\section*{Optimal binary developer blend in Hansen space}

Two solvents $A$ and $B$ are mixed to make a developer for a polymer $P$. The blend whose Hansen parameters lie closest to those of $P$ follows from a projection onto the line between the two solvents. This page solves the smallest model that contains the projection, puts numbers into it, and compares it with the general statement.

\subsection*{Conventions}

Each substance has a dispersion parameter $\delta_D$, a polar parameter $\delta_P$ and a hydrogen-bonding parameter $\delta_H$. All three, and all distances below, are given as pure numbers in units of $\mathrm{MPa}^{1/2}$. A superscript names the substance. The Hansen distance $R$ between a liquid $M$ and the polymer $P$ is defined by
\begin{equation}
R^2=4\left(\delta_D^{M}-\delta_D^{P}\right)^2+\left(\delta_P^{M}-\delta_P^{P}\right)^2+\left(\delta_H^{M}-\delta_H^{P}\right)^2 .
\label{eq:distance}
\end{equation}
In the coordinates $(2\delta_D,\delta_P,\delta_H)$ this is the ordinary Euclidean distance. ``Closest'' means smallest $R$.

The volume fraction $\phi$ of solvent $A$ is its volume before mixing, divided by the sum of both volumes before mixing. The mixing premise is that each parameter of the blend is the volume-weighted mean,
\begin{equation}
\delta_i^{M}=\phi\,\delta_i^{A}+(1-\phi)\,\delta_i^{B},\qquad i=D,P,H,\qquad 0\le\phi\le 1 .
\label{eq:mixing}
\end{equation}

\subsection*{How small can the model be?}

Suppose first that the three substances differ in one parameter alone. Let $a\neq0$ be its value for $A$ minus its value for $B$, let $p$ be its value for $P$ minus its value for $B$, and let $w>0$ be its weight in $R^2$. Then
\begin{equation}
R^2=w\,(\phi a-p)^2 ,
\end{equation}
which vanishes at $\phi=p/a$. The weight $w$ has dropped out of the answer, and if $p/a$ lies between 0 and 1 the blend matches the polymer completely. One parameter therefore tests neither the factor 4 in Eq.~\eqref{eq:distance} nor the case of a polymer off the mixing line. Two parameters test both, as the numbers below show.

\subsection*{The two-parameter model}

Let $A$, $B$ and $P$ share the same $\delta_P$. By Eq.~\eqref{eq:mixing} every blend has this value too, so the polar term of $R^2$ is zero. Measure the other parameters from solvent $B$:
\begin{equation}
a_i=\delta_i^{A}-\delta_i^{B},\qquad p_i=\delta_i^{P}-\delta_i^{B},\qquad i=D,H .
\end{equation}
The squared distance becomes a parabola in $\phi$,
\begin{equation}
R^2(\phi)=4(\phi a_D-p_D)^2+(\phi a_H-p_H)^2 .
\label{eq:parabola}
\end{equation}
Its derivative is
\begin{equation}
\frac{dR^2}{d\phi}=2\left(4a_D^2+a_H^2\right)\phi-2\left(4a_Dp_D+a_Hp_H\right).
\end{equation}
The coefficient of $\phi$ is positive when the solvents differ, so the zero of the derivative is the minimum of the parabola:
\begin{equation}
s=\frac{4a_Dp_D+a_Hp_H}{4a_D^2+a_H^2}.
\label{eq:s}
\end{equation}
Inserting $\phi=s$ in Eq.~\eqref{eq:parabola} gives the distance that remains,
\begin{equation}
R_{\min}=\frac{2\left|a_Dp_H-a_Hp_D\right|}{\sqrt{4a_D^2+a_H^2}} .
\label{eq:rmin}
\end{equation}
It is zero when $P$ lies on the line through $A$ and $B$. For $0\le s\le1$ the optimal blend is $\phi=s$.

\subsection*{Numbers}

In the model, $A$ takes the place of PGMEA, $B$ that of isopropanol, and $P$ that of an epoxy novolac resist. The parameters are assumed, so the results belong to the model and are not a recipe for these materials.

\begin{center}
\begin{tabular}{lccc}
\hline
Substance & $\delta_D$ & $\delta_P$ & $\delta_H$ \\
\hline
Solvent $A$ & 16 & 6 & 9 \\
Solvent $B$ & 15 & 6 & 17 \\
Polymer $P$ & 17 & 6 & 12 \\
\hline
\end{tabular}
\end{center}

The differences are $a_D=1$, $a_H=-8$, $p_D=2$ and $p_H=-5$. Equations~\eqref{eq:s} and \eqref{eq:rmin} give
\begin{equation}
s=0.706,\qquad R_{\min}=2.67.
\end{equation}
Since $s$ lies between 0 and 1, it is the optimal volume fraction of $A$. For a batch made from 500 cm$^3$ of liquid in total, measured before mixing, take 353 cm$^3$ of $A$ and 147 cm$^3$ of $B$.

The pure solvents lie at $R=3.61$ for $A$ and $R=6.40$ for $B$, so the blend is closer to the polymer than either of them.

The factor 4 matters here. Replacing it by 1 in Eq.~\eqref{eq:s} would give a fraction of 0.646, and the blend made with that fraction has $R=2.71$ by Eq.~\eqref{eq:parabola}, which is larger than $R_{\min}$.

\subsection*{Comparison with the general statement}

Now let all three parameters differ. Write $\mathbf A$, $\mathbf B$ and $\mathbf P$ for the points $(2\delta_D,\delta_P,\delta_H)$ of the three substances, with $\mathbf A\neq\mathbf B$. Define
\begin{equation}
s=\frac{(\mathbf P-\mathbf B)\cdot(\mathbf A-\mathbf B)}{|\mathbf A-\mathbf B|^2},
\qquad
\mathbf n=\mathbf P-\mathbf B-s\,(\mathbf A-\mathbf B).
\label{eq:general}
\end{equation}
This choice of $s$ makes $\mathbf n$ perpendicular to $\mathbf A-\mathbf B$. The blend sits at $\mathbf B+\phi(\mathbf A-\mathbf B)$, and its separation from $\mathbf P$ is $(\phi-s)(\mathbf A-\mathbf B)-\mathbf n$. By Pythagoras,
\begin{equation}
R^2(\phi)=|\mathbf A-\mathbf B|^2(\phi-s)^2+|\mathbf n|^2 .
\label{eq:pythagoras}
\end{equation}
The second term does not depend on $\phi$. The best allowed $\phi$ is therefore the point of the interval from 0 to 1 that is nearest to $s$:
\begin{equation}
\phi_A=\min\bigl(1,\max(0,s)\bigr).
\label{eq:clip}
\end{equation}

In the two-parameter model, $\mathbf A-\mathbf B=(2a_D,0,a_H)$ and $\mathbf P-\mathbf B=(2p_D,0,p_H)$. Their scalar product is $4a_Dp_D+a_Hp_H$, and Eq.~\eqref{eq:general} turns into Eq.~\eqref{eq:s}. With the numbers above, the scalar product is 48 and the squared length is 68, so the general formula returns $s=0.706$, the same as the model.

\subsection*{When the projection falls outside the interval}

Keep the two solvents and replace $P$ by two other model polymers, $Q$ and $T$, with the same $\delta_P$ and the assumed values in the table. The last two columns follow from Eqs.~\eqref{eq:clip} and \eqref{eq:pythagoras}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Polymer & $\delta_D$ & $\delta_H$ & $s$ & $\phi_A$ & $R(\phi_A)$ \\
\hline
$P$ & 17 & 12 & $0.706$ & 0.706 & 2.67 \\
$Q$ & 17 & 7 & $1.29$ & 1 & 2.83 \\
$T$ & 14 & 18 & $-0.176$ & 0 & 2.24 \\
\hline
\end{tabular}
\end{center}

For $Q$ the projection lies beyond $A$, and pure $A$ is the best choice. For $T$ it lies beyond $B$, and pure $B$ is the best choice. In both cases adding the other solvent increases $R$, because it moves $\phi$ away from $s$ in Eq.~\eqref{eq:pythagoras}.

Polymer $P$ is matched best by a blend, whereas $Q$ and $T$ are each matched best by a pure solvent. The figure shows this with $R(\phi)$ for the three polymers, with the solvents $A$ and $B$ and the common value $\delta_P=6$ held fixed. The curve for $P$ has its minimum at the marked fraction $\phi=0.706$, while the curve for $Q$ falls all the way to pure $A$ and the curve for $T$ rises all the way from pure $B$.

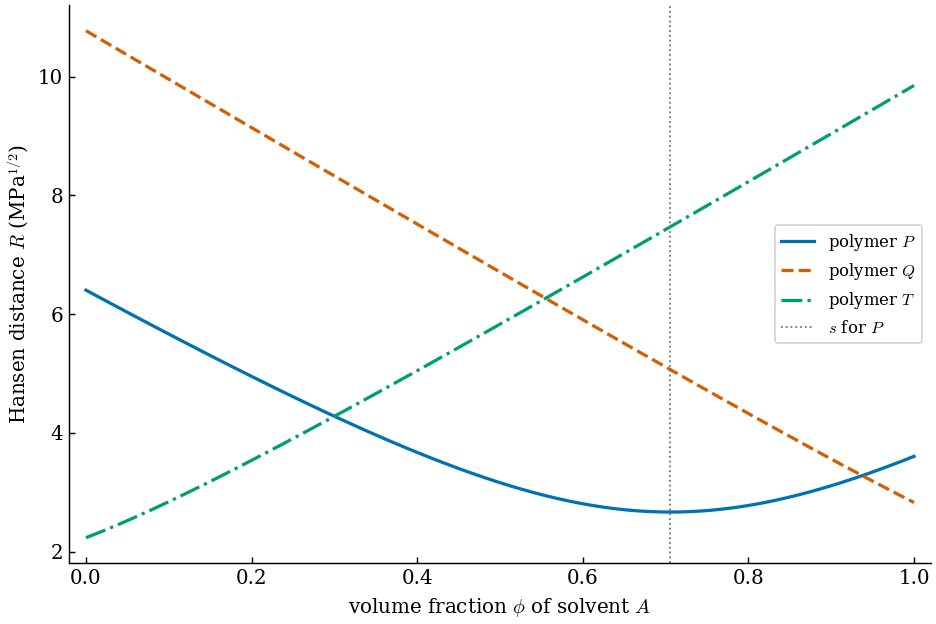

\subsection*{Tolerance of the blend}

Count a liquid as a solvent for $P$ when $R\le R_0$, with an assumed interaction radius $R_0=3$. If $R_0\ge|\mathbf n|$, Eq.~\eqref{eq:pythagoras} turns this criterion into
\begin{equation}
|\phi-s|\le\frac{\sqrt{R_0^2-|\mathbf n|^2}}{|\mathbf A-\mathbf B|},
\end{equation}
together with $0\le\phi\le1$. For polymer $P$, where $|\mathbf n|=R_{\min}$, the window runs from $\phi=0.540$ to $\phi=0.872$. Both pure solvents lie outside it: in this model two liquids that each fail the criterion form a blend that meets it.